The Derbenev–Kondratenko Hamiltonian and the relativistic Stern–Gerlach force

A charged particle with spin s, moving at any speed through prescribed electric and magnetic fields, is described to first order in its spin by the Hamiltonian

H = √(m²c⁴ + c²π²) + qφ + Ω(r, π, t)·s.

The vector Ω is the angular velocity of spin precession in the Thomas–Bargmann–Michel–Telegdi (BMT) equation. This page derives Ω from the torque in the rest frame, shows that the precession fixes the spin term of H, and obtains from that same term the force that the spin exerts on the orbit. The last section evaluates the force, and the motion it causes, for electrons in a standing laser wave.

1. Conventions and premises

We use SI units. The particle has mass m and signed charge q, so that q = −e for an electron. The fields derive from potentials φ and A through E = −∇φ − ∂A/∂t and B = ∇×A. The canonical momentum is p and the kinetic momentum is π = p − qA. Repeated Cartesian indices are summed, and ∂_i means ∂/∂r_i. Three abbreviations are used throughout:

u = π/(mc),   γ = √(1 + u²),   η = E/c.   (1)

Thus γ is a function of π, the square root in H equals γmc², and u² = (γ − 1)(γ + 1).

The spin s is the intrinsic angular momentum in the rest frame that is reached from the laboratory by a pure boost, without rotation. The magnetic moment in that frame is

μ = (gq/2m) s = (1 + a)(q/m) s,   a = g/2 − 1,   (2)

where a is the magnetic anomaly. Fields in the rest frame carry the subscript r, and fields without a subscript are those of the laboratory.

The derivation rests on four premises, which also set its range of validity.

P1. The fields are prescribed and obey Maxwell's equations. The particle's own field and its radiation are left out.

P2. At zeroth order in s the particle obeys the Lorentz force law, which is generated by H₀ = γmc² + qφ.

P3. The spin defines a four-vector S with components (0, s) in the rest frame. In the inertial frame in which the particle is momentarily at rest, the spatial part of S changes at the rate μ×B_r. There is no electric dipole moment and no torque from field gradients.

P4. The variables r, p and s are classical and have the Poisson brackets

{r_i, p_j} = δ_ij,   {s_i, s_j} = ε_ijk s_k,   (3)

with all other brackets among them zero. Their motion is generated by a Hamiltonian that can be expanded in powers of s, and terms of second and higher order in s are dropped.

Every statement below about position or velocity refers to the canonical position r of P4.

2. The covariant spin equation

Write a four-vector as K = (K⁰, κ), with time component K⁰ and spatial part κ. The Minkowski product ⟨ , ⟩ has signature (+, −, −, −). At zeroth order in spin the four-velocity is U = c(γ, u), and the proper time τ obeys dt = γ dτ.

Let G denote the action of the electromagnetic field tensor on a four-vector:

GK = (η·κ, K⁰η + κ×B).   (4)

The result GK is again a four-vector, and the Lorentz force law of P2 reads dU/dτ = (q/m) GU.

Write the spin four-vector as S = (S⁰, w). The product ⟨U, S⟩ vanishes in the rest frame by P3, and therefore vanishes in every frame along the whole orbit. We first find dS/dτ in the momentary rest frame, where U = (c, 0) and S = (0, s).

The spatial part follows from P3 and (2):

dw/dτ = (1 + a)(q/m) s×B_r.

The time component follows from differentiating ⟨U, S⟩ = 0. In this frame dU/dτ = (0, qE_r/m), so that c dS⁰/dτ − (q/m) E_r·s = 0, or

dS⁰/dτ = (q/m) η_r·s.

In the same frame, (4) gives GS = (η_r·s, s×B_r). Removing from GS its component along U defines the four-vector

P = GS − U⟨U, GS⟩/c²,

which is orthogonal to U and has the rest-frame components (0, s×B_r). The two rates just found are the rest-frame components of

dS/dτ = (q/m)(GS + aP).   (5)

Both sides of (5) are four-vectors and they agree in one frame, so they agree in all frames. This is the BMT equation in covariant form.

3. The precession vector

To obtain the equation for s, we relate it to the laboratory components of S. A four-vector orthogonal to U has rest-frame components (0, κ_r), and the pure boost to the laboratory gives it the components K⁰ = u·κ_r and κ = κ_r + u(u·κ_r)/(γ + 1). Solving for the rest-frame vector gives

κ_r = κ − uK⁰/(γ + 1).   (6)

For the spin these relations read

S⁰ = u·s,   w = s + u(u·s)/(γ + 1),   s = w − uS⁰/(γ + 1).   (7)

Let a prime denote (m/q) d/dτ. The Lorentz force law and equation (5) become

γ′ = η·u,   u′ = γη + u×B,   S′ = GS + aP.

Differentiating the last relation in (7) gives

s′ = [w′ − uS⁰′/(γ + 1)] − u′S⁰/(γ + 1) + uS⁰γ′/(γ + 1)².   (8)

The rate S′ enters linearly, through the square bracket. We can therefore treat the terms without a first and add the term aP afterwards.

Terms without a. Inserting (7) into (4) gives the two parts of GS:

S⁰′ = η·s + (η·u)(u·s)/(γ + 1),

w′ = (u·s)η + s×B + (u·s) u×B/(γ + 1).

Substitute these into (8). The term in u×B from w′ cancels the one from u′. The term in u(η·u)(u·s)/(γ + 1)² from S⁰′ cancels the one from γ′. The two terms along η combine with the coefficient 1 − γ/(γ + 1) = 1/(γ + 1). What remains is

s×B + [(u·s)η − (η·s)u]/(γ + 1) = s×[B − u×η/(γ + 1)],

where the last step uses s×(u×η) = (η·s)u − (u·s)η.

The term in a. The square bracket in (8) applies the operation (6) to S′. Since P is orthogonal to U, this operation returns its rest-frame spatial part, and the contribution to s′ is a s×B_r. The Lorentz transformation of the fields gives

B_r = γB − u×η − u(u·B)/(γ + 1).

Sum of the two parts. Converting to laboratory time with d/dt = (q/γm) × (prime) gives

ds/dt = (q/γm) s×[B − u×η/(γ + 1) + aB_r].

Reversing the cross product and collecting the terms in B and in u×η puts this in the form

ds/dt = Ω×s,   (9)

Ω = −(q/m) [ (a + 1/γ) B − a u(u·B)/(γ(γ + 1)) − (a + 1/(γ + 1)) u×E/(γc) ].   (10)

Through (1), Ω is a function of the kinetic momentum π. It depends on r and t through the fields at the position of the particle.

4. The precession fixes the Hamiltonian

By P2 and P4, the Hamiltonian to first order in spin has the form

H = H₀ + W(r, p, t)·s,

with a vector W that is still unknown. The spin has zero bracket with r and p, and hence with H₀ and W. The brackets (3) then give

ds_i/dt = {s_i, H} = ε_ijk W_j s_k = (W×s)_i.

This rate has to agree with (9). Equation (9) was derived on the spinless orbit. The spin changes the orbit at first order in s, which changes Ω×s at second order, and P4 drops such terms. The comparison therefore gives (W − Ω)×s = 0.

Any point (r, p) and any direction of s can serve as an initial condition at any time. A vector whose cross product with every s vanishes is zero, so W = Ω throughout phase space. The result is the Derbenev–Kondratenko Hamiltonian:

H = √(m²c⁴ + c²π²) + qφ + V,   V = Ω(r, π, t)·s,   π = p − qA.   (11)

Written out with (10), the spin energy is

V = −(q/m) [ (a + 1/γ) s·B − a (u·s)(u·B)/(γ(γ + 1)) − (a + 1/(γ + 1)) s·(u×E)/(γc) ].   (12)

The length of the spin is conserved, because d(s²)/dt = 2s·(Ω×s) = 0. No free function is left in (11), so under P1–P4 the precession law also determines how the spin acts on the orbit.

5. Orbit equations and the Stern–Gerlach force

Velocity. At fixed r and t, a derivative with respect to p equals a derivative with respect to π. The first of Hamilton's equations is therefore

v = dr/dt = π/(γm) + ∂V/∂π.   (13)

The second term makes the velocity differ from π/(γm) at first order in spin.

Canonical force. The second of Hamilton's equations is dp/dt = −∇H, with the gradient taken at fixed p and s. Its spin-dependent part is the canonical force −∇(Ω·s) at fixed p. Here V depends on r in two ways, through the fields and through A(r, t) inside π. The chain rule separates them:

−(∂_i V) at fixed p = −(∂_i V) at fixed π + q (∂V/∂π_j) ∂_i A_j.   (14)

The term γmc² depends on r through A as well, and contributes q(π_j/γm) ∂_i A_j. By (13), this and the last term of (14) add up to q v_j ∂_i A_j, with the full velocity v. Hence

dp_i/dt = −q ∂_i φ + q v_j ∂_i A_j + F_i,

where we define

F = −∇(Ω·s) at fixed π and s.   (15)

Kinetic force. Along the orbit the vector potential changes at the rate dA_i/dt = ∂A_i/∂t + v_j ∂_j A_i. Subtract q times this rate from dp_i/dt, and use the definition of E together with the identity v_j(∂_i A_j − ∂_j A_i) = (v×B)_i. This gives

dπ/dt = q(E + v×B) + F.   (16)

The vector F is the relativistic Stern–Gerlach force. In (15) the gradient acts on the fields, with u and γ held fixed, so (12) gives

F_i = (q/m) [ (a + 1/γ) s·∂_i B − a (u·s)(u·∂_i B)/(γ(γ + 1)) − (a + 1/(γ + 1)) s·(u×∂_i E)/(γc) ].   (17)

Equations (9), (13) and (16) form a closed system for s, r and π. They contain the fields and not the potentials, so they are gauge invariant. The gauge-dependent last term of the canonical force (14) has been absorbed into the Lorentz force, in which v includes the spin term of (13).

6. Spin energy and force in static fields

Take a static magnetic field and E = 0. Write the spin as s = s_n n, where n is a unit vector and s_n is the signed component along it, and let B_n = n·B. We evaluate (12) for two alignments.

Longitudinal alignment, n parallel to π. In this case (u·s)(u·B) = u² s_n B_n. Since u²/(γ(γ + 1)) = (γ − 1)/γ, the coefficient of s_n B_n inside the bracket of (12) is

a + 1/γ − a(γ − 1)/γ = (1 + a)/γ.

The spin energy is

V_L = −(q/m) C_L s_n B_n,   C_L = (1 + a)/γ.   (18)

Transverse alignment, n perpendicular to π. Now u·s = 0 and the second term of (12) vanishes, which leaves

V_T = −(q/m) C_T s_n B_n,   C_T = a + 1/γ.   (19)

If the field at the particle also points along n, then B_n is its magnitude, and in both cases (10) makes Ω parallel to s. The spin then does not precess at that point.

The gradient in (15) is taken at fixed π and s, and thus at fixed γ and n. For either alignment the force is

F = (q/m) C s_n ∇B_n,   with C = C_L or C_T.   (20)

As γ → 1, both coefficients tend to 1 + a. By (2) the energy then becomes −μ·B and the force becomes ∇(μ·B). At general γ the two coefficients are in the ratio

C_T/C_L = (1 + aγ)/(1 + a).   (21)

As γ → ∞, C_L falls to zero as 1/γ, while C_T tends to a. For 0 < a < 1 the two terms of C_T are equal at γ = 1/a, and above this value the anomalous term is the larger one.

The two coefficients fall together as 1/γ at first and part in the region around γ = 1/a, beyond which C_T levels off at a while C_L keeps falling. The plot shows (18) and (19) on logarithmic axes for the electron's anomaly a = 0.001160, for which 1/a = 862. By (20), the curves also give the energy dependence of the force at fixed s_n and fixed field gradient.

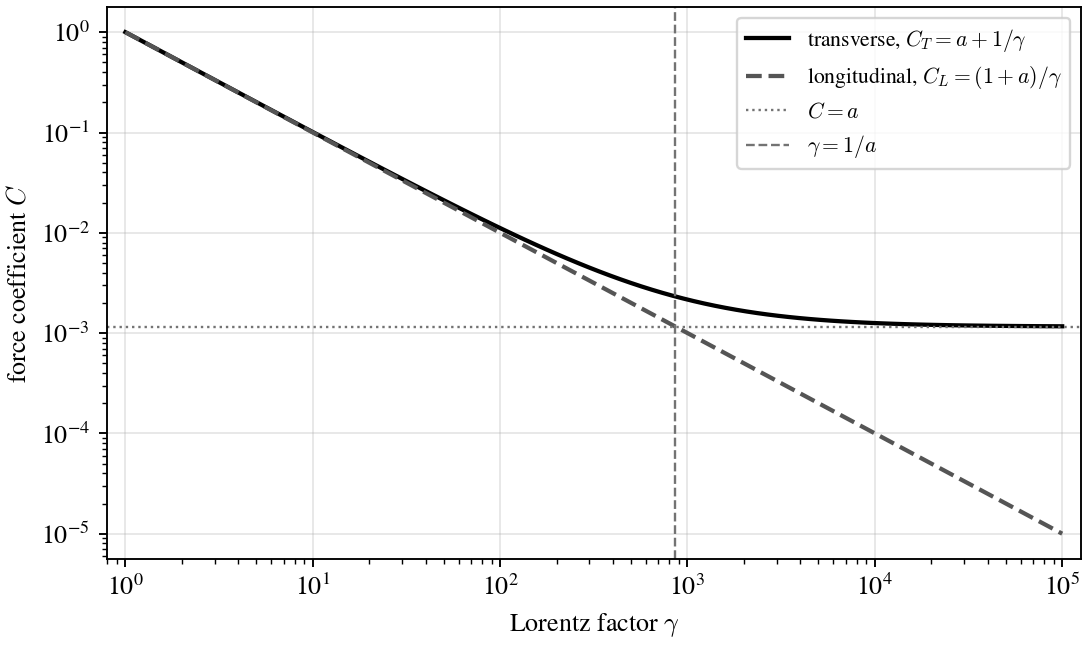

The electric term of (12) contains the spin–orbit coupling. Take B = 0, A = 0 and a central potential energy Φ = qφ, so that qE = −(dΦ/dr) r/|r|. With the orbital angular momentum L = r×p, we have π×qE = (dΦ/dr) L/|r|. To first order in u we set γ = 1 in the coefficient, and (12) becomes

V = (1 + 2a) (dΦ/dr) L·s/(2m²c²|r|).

7. The same magnetic energy from the Dirac equation

For spin 1/2 in a uniform static magnetic field, the magnetic part of (12) also follows from the Dirac Hamiltonian with a Pauli term,

H_D = cα·π + βmc² − (aqħ/2m) βΣ·B.

We use the standard representation, built from the Pauli matrices σ. The matrix α has σ in both off-diagonal blocks, β = diag(1, −1) and Σ = diag(σ, σ). We work to first order in B at fixed π, so the contributions with and without a can be found separately.

For a = 0, the upper and lower two-component spinors χ₁ and χ₂ of a state of energy ℰ obey

(ℰ − mc²)χ₁ = c(σ·π)χ₂,   (ℰ + mc²)χ₂ = c(σ·π)χ₁.

Eliminate χ₂ and use (σ·π)² = π² − qħσ·B, which follows from the commutator [π_i, π_j] = iqħ ε_ijk B_k. With s = ħσ/2 acting on χ₁, the result is

ℰ²χ₁ = (m²c⁴ + c²π² − 2qc² s·B)χ₁.

In a uniform field π² commutes with s·B. The positive root can then be expanded as ℰ = γmc² − (q/γm) s·B, which reproduces the magnetic term of (12) at a = 0.

The Pauli term is already of first order in B, so it is evaluated between free spinors of positive energy. For a normalized two-component spinor χ these have

χ₁ = Nχ,   χ₂ = N (σ·u)χ/(γ + 1),   N² = (γ + 1)/(2γ).

Between such states, βΣ·B acts on χ as the matrix

N² [σ·B − (σ·u)(σ·B)(σ·u)/(γ + 1)²].

The Pauli algebra gives (σ·u)(σ·B)(σ·u) = 2(u·B)(σ·u) − u² σ·B. Together with 1 + u²/(γ + 1)² = 2γ/(γ + 1), this reduces the matrix to

σ·B − (σ·u)(u·B)/(γ(γ + 1)).

Multiplication by −aqħ/2m gives the two magnetic terms of (12) that are proportional to a. The Dirac equation thus yields the same energies (18) and (19).

8. Illustration: electrons in a standing 800 nm wave

Fields. Take an ideal plane standing wave along z, polarized along x, with wavenumber k and angular frequency ω = ck. Its potentials are φ = 0 and A_x = −(E₀/ω) cos kz sin ωt, so that

E_x = E₀ cos kz cos ωt,   B_y = (E₀/c) sin kz sin ωt.   (22)

The dimensionless strength of the wave is ξ = eE₀/(mcω). As a further premise we keep terms of first order in ξ, at fixed ωt.

Consider electrons that travel in the plane z = 0. On this plane B and ∂_z E vanish, while ∂_z B_y = (kE₀/c) sin ωt. The z component of the Lorentz force is q v_x B_y, which is zero there, so a spinless particle launched in the plane stays in it.

Let the spin point along y, with component s_y. An electron that travels along y then has longitudinal alignment, and one that travels along x has transverse alignment.

The spin energy V is itself proportional to ξ. The changes that the wave causes in u, γ and s are of order ξ, and so they affect the spin terms at order ξ². We may therefore use the field-free values of u, γ and s in those terms. The displacement z is of order ξ too, which makes q v_x B_y a term of order ξ².

Force. The electric term of (17) vanishes for the z component because ∂_z E = 0, and the magnetic terms have the form (20). Equation (16) becomes

dπ_z/dt = F_z = C f sin ωt,   f = q s_y kE₀/(mc),   (23)

with C = C_L or C_T. On the plane ∂_z A = 0, so by (14) this is also the z component of the canonical spin force. Its average over a period is zero. The solution with zero mean momentum is

π_z = −(Cf/ω) cos ωt.

Displacement. The velocity (13) requires ∂V/∂π_z. The magnetic terms of (12) do not contribute, since B = 0 on the plane. In the electric term s·(u×E) = s_y u_z E_x, and differentiating at u_z = 0 gives

∂V/∂π_z = D q s_y E_x/(γm²c²),   D = a + 1/(γ + 1).

Using f/ω = q s_y E₀/(mc²), we obtain

γm dz/dt = π_z + (Df/ω) cos ωt = −(C − D)(f/ω) cos ωt.

Integration from z = 0 at t = 0 gives

z = −Z sin ωt,   Z = (C − D) f/(γmω²).   (24)

The momentum thus responds with the coefficient C, and the position with the coefficient C − D. For the two alignments,

C_T − D = 1/(γ(γ + 1)),   C_L − D = [1 − a(γ² − 1)]/(γ(γ + 1)).   (25)

For transverse alignment the anomaly cancels from the displacement, although it is present in the force. For longitudinal alignment the displacement changes sign at γ = √(1 + 1/a).

Numbers. Give the spin the magnitude ħ/2 and choose s_y = −ħ/2, which makes f positive for q = −e. The scales of force and displacement are then

f = ξħkω/2,   f/(mω²) = ξħ/(2mc).

The electron's g-factor gives a = 0.001160. We take a wavelength of 800 nm and an amplitude E₀ = 10 V/nm, for which ω = 2.35 × 10¹⁵ s⁻¹ and ξ = 0.00249. The force scale is f = 2.43 × 10⁻¹⁵ N, which is the fraction ħω/(2mc²) = 1.52 × 10⁻⁶ of the peak electric force eE₀. The displacement scale is ξħ/(2mc) = 4.81 × 10⁻¹⁶ m.

Equations (23) to (25) give the following amplitudes at three kinetic energies (γ − 1)mc².

Kinetic energy 0.1 MeV, γ = 1.20
  transverse:   C_T f = 2.03 × 10⁻¹⁵ N,   Z = 1.53 × 10⁻¹⁶ m
  longitudinal: C_L f = 2.03 × 10⁻¹⁵ N,   Z = 1.53 × 10⁻¹⁶ m

Kinetic energy 10 MeV, γ = 20.6
  transverse:   C_T f = 1.21 × 10⁻¹⁶ N,   Z = 5.27 × 10⁻²⁰ m
  longitudinal: C_L f = 1.18 × 10⁻¹⁶ N,   Z = 2.69 × 10⁻²⁰ m

Kinetic energy 1000 MeV, γ = 1958
  transverse:   C_T f = 4.06 × 10⁻¹⁸ N,   Z = 6.41 × 10⁻²⁶ m
  longitudinal: C_L f = 1.24 × 10⁻¹⁸ N,   Z = −2.85 × 10⁻²² m

Reversing the spin reverses the sign of every force and displacement in this list.

The longitudinal displacement passes through zero at γ = 29.4, a kinetic energy of 14.5 MeV, which lies between the second and third cases. The third case also lies above γ = 1/a = 862, so the anomaly supplies the larger part of its transverse force. By (21), the ratio of transverse to longitudinal force rises from 1.0002 at 0.1 MeV to 3.27 at 1000 MeV.